# How wrong is the area of a narrow transmission resonance on a uniform energy grid?

**Question.** I compute the current of a GaAs/AlAs double-barrier diode by integrating the transmission over energy. The resonance is a narrow Lorentzian of full width $\Gamma$ centred at $E_r$, and my grid is uniform with spacing $h$. A change of bias moves $E_r$ between the nodes, so the computed area changes even if the line shape does not. Is there a closed formula for this error, including its dependence on the position of $E_r$? And is $h=\Gamma$ fine enough?

---

**Answer.** Yes. With a node at zero energy,

$$
\frac{A_h}{A}=\frac{\sinh(\pi\Gamma/h)}{\cosh(\pi\Gamma/h)-\cos(2\pi E_r/h)},
$$

where $A$ is the true area and $A_h$ the grid area. The largest relative error over all positions of the resonance is $2/(e^{\pi\Gamma/h}-1)$. At $h=\Gamma$ this is 9.03 %. The derivation follows.

## Premises and conventions

1. The transmission is a single Lorentzian at all real energies,
$$
T(E)=T_p\,\frac{(\Gamma/2)^2}{(E-E_r)^2+(\Gamma/2)^2},\qquad \Gamma>0,\quad T_p>0 .
$$
Since $T(E_r\pm\Gamma/2)=T_p/2$, $\Gamma$ is the full width at half maximum.

2. The nodes are $E_n=nh$ for every integer $n$, with $h>0$. Each node has weight $h$:
$$
A_h=h\sum_{n=-\infty}^{\infty}T(nh).
$$

3. The factor that multiplies $T(E)$ in the current integral is the same constant at every energy. It then cancels from the ratio of computed to true current, which equals $A_h/A$.

4. The sum is evaluated without rounding error.

## Step 1: the true area

Substituting $E=E_r+(\Gamma/2)v$ gives

$$
A=\int_{-\infty}^{\infty}T(E)\,dE
=T_p\frac{\Gamma}{2}\int_{-\infty}^{\infty}\frac{dv}{1+v^2}
=\frac{\pi}{2}\,T_p\Gamma .
$$

## Step 2: the grid area in scaled variables

Define

$$
x=\frac{E_r}{h},\qquad y=\frac{\Gamma}{2h}.
$$

Dividing the numerator and denominator of $T(nh)$ by $h^2$ yields

$$
A_h=hT_p\,y^2 S,\qquad
S=\sum_{n=-\infty}^{\infty}\frac{1}{(n-x)^2+y^2}.
$$

In the same variables $A=\pi hT_p\,y$, so

$$
\frac{A_h}{A}=\frac{y}{\pi}\,S .
$$

The remaining task is to sum $S$.

## Step 3: split each term

Let $z=x+iy$ and $\bar z=x-iy$. Because $z-\bar z=2iy$ and $(n-z)(n-\bar z)=(n-x)^2+y^2$,

$$
\frac{1}{(n-x)^2+y^2}
=\frac{1}{2iy}\left[\frac{1}{n-z}-\frac{1}{n-\bar z}\right].
$$

The terms of $S$ fall off as $1/n^2$, so $S$ converges absolutely and may be computed as the limit of sums from $-N$ to $N$. For these symmetric sums the Mittag-Leffler expansion of the cotangent states

$$
\lim_{N\to\infty}\sum_{n=-N}^{N}\frac{1}{n-z}=-\pi\cot(\pi z),
\qquad z\text{ not an integer}.
$$

Both $z$ and $\bar z$ satisfy the condition because $y>0$. Therefore

$$
S=\frac{\pi}{2iy}\left[\cot(\pi\bar z)-\cot(\pi z)\right].
$$

## Step 4: remove the complex numbers

Use the identity

$$
\cot\alpha-\cot\beta=\frac{\sin(\beta-\alpha)}{\sin\alpha\,\sin\beta}
$$

with $\alpha=\pi\bar z$ and $\beta=\pi z$. The numerator is

$$
\sin(2\pi i y)=i\sinh(2\pi y).
$$

The product in the denominator is

$$
\sin\alpha\,\sin\beta
=\tfrac12\left[\cos(\alpha-\beta)-\cos(\alpha+\beta)\right]
=\tfrac12\left[\cosh(2\pi y)-\cos(2\pi x)\right].
$$

Inserting both gives

$$
S=\frac{\pi}{y}\,
\frac{\sinh(2\pi y)}{\cosh(2\pi y)-\cos(2\pi x)} .
$$

Multiplication by $y/\pi$ gives the area ratio. With

$$
a=2\pi y=\frac{\pi\Gamma}{h},\qquad
\theta=2\pi x=\frac{2\pi E_r}{h},
$$

it reads

$$
\boxed{\;\rho\equiv\frac{A_h}{A}=\frac{\sinh a}{\cosh a-\cos\theta}\;}
$$

If the nodes are $E_0+nh$ instead, measuring energy from $E_0$ restores the premises. The formula then holds with $E_r-E_0$ in place of $E_r$.

## Step 5: sign and largest size of the error

Subtract one and use $\sinh a-\cosh a=-e^{-a}$:

$$
\rho-1=\frac{\cos\theta-e^{-a}}{\cosh a-\cos\theta}.
$$

The denominator is positive. The grid therefore overestimates the area when $\cos\theta>e^{-a}$ and underestimates it when $\cos\theta<e^{-a}$.

At fixed $a$, $\rho$ increases with $\cos\theta$, because its numerator is fixed and its positive denominator decreases. The extremes thus lie at $\cos\theta=\pm1$. The half-argument formulas $\sinh a=2\sinh(a/2)\cosh(a/2)$, $\cosh a-1=2\sinh^2(a/2)$ and $\cosh a+1=2\cosh^2(a/2)$ give

$$
\tanh\frac a2\le\rho\le\coth\frac a2 .
$$

The upper value belongs to a node on the resonance, the lower one to a resonance midway between nodes. In exponentials,

$$
-\frac{2}{e^a+1}\le\rho-1\le\frac{2}{e^a-1}.
$$

The upper bound has the larger magnitude, so

$$
\max_{E_r}|\rho-1|=\frac{2}{e^{\pi\Gamma/h}-1}
=\frac{2e^{-\pi\Gamma/h}}{1-e^{-\pi\Gamma/h}} .
$$

For $h\le\Gamma$ we have $e^{-\pi\Gamma/h}\le e^{-\pi}$. The maximum then exceeds $2e^{-\pi\Gamma/h}$ by a factor of at most $1/(1-e^{-\pi})$, which is 1.045.

To keep the relative error within a tolerance $\varepsilon>0$ for every $E_r$, require $2/(e^{\pi\Gamma/h}-1)\le\varepsilon$. Solving for $h$ gives

$$
h\le h_\varepsilon=\frac{\pi\Gamma}{\ln(1+2/\varepsilon)} .
$$

## Step 6: what a bias sweep does

Suppose the bias shifts $E_r$ while $\Gamma$, $T_p$ and the grid stay fixed. The true area is then constant, but $A_h$ oscillates with period $h$ in $E_r$. Its ratio of maximum to minimum is

$$
\frac{\coth(a/2)}{\tanh(a/2)}=\coth^2\!\left(\frac{\pi\Gamma}{2h}\right).
$$

The average of $A_h$ over one period is nevertheless $A$. To see this, write $T(E)=g(E-E_r)$. All terms are positive, so Tonelli's theorem permits exchange of sum and integral:

$$
\frac1h\int_0^h A_h\,dE_r
=\sum_{n=-\infty}^{\infty}\int_0^h g(nh-E_r)\,dE_r
=\int_{-\infty}^{\infty}g(u)\,du=A .
$$

The second equality holds because the intervals from $(n-1)h$ to $nh$ cover the line once. The grid error is thus a ripple with zero mean over a uniform shift of $E_r$ through one spacing.

## Numerical illustration: a model double-barrier diode

Represent the resonance of a GaAs/AlAs double-barrier diode by a model line with assumed width $\Gamma=$ 0.1 meV, assumed centre $E_r=$ 80.03 meV and assumed peak transmission $T_p=$ 1. The true area is 0.157 meV. The boxed formula gives the following values for three grids:

| $h$ (meV) | $A_h$ (meV) | error at this $E_r$ (%) | largest error magnitude over all $E_r$ (%) |
|---:|---:|---:|---:|
| 1 | 0.744 | 373 | 542 |
| 0.1 | 0.152 | −2.96 | 9.03 |
| 0.05 | 0.157 | −0.302 | 0.374 |

The first grid overestimates the area because $\cos\theta>e^{-a}$ there. The other two have $\cos\theta<e^{-a}$ and underestimate it. If the bias moves this model resonance across the first grid, the largest computed area is 41.2 times the smallest, although the true area does not change.

The second row is your case $h=\Gamma$. For a tolerance of 0.1 % at every resonance position, the spacing must not exceed 0.0413 meV, or 0.413 $\Gamma$. Even the third grid is too coarse for that requirement.

The largest error falls steeply as the grid is refined, from 9.03 % at $h=\Gamma$ to the tolerance of 0.1 % at $h=$ 0.413 $\Gamma$. The two curves give $|\rho-1|$ against $h/\Gamma$ with the resonance held either on a node, where the area is overestimated, or midway between nodes, where it is underestimated. They nearly coincide on fine grids and separate on coarse ones.

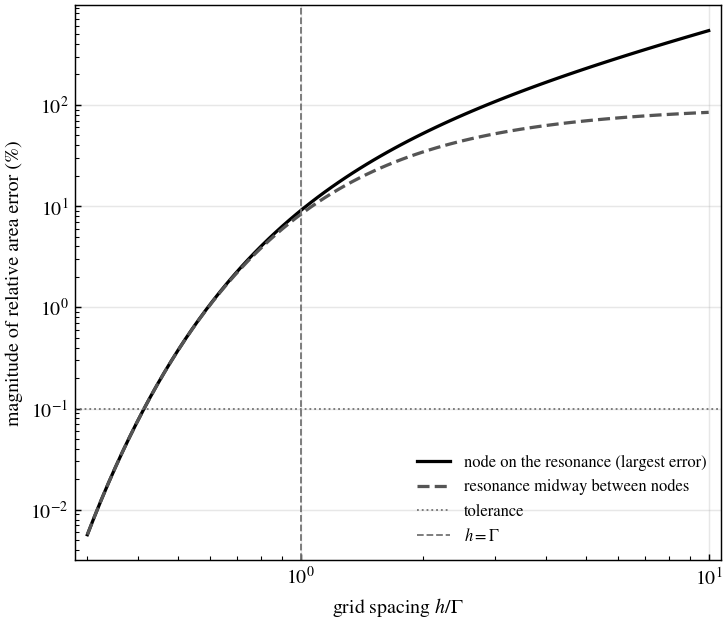

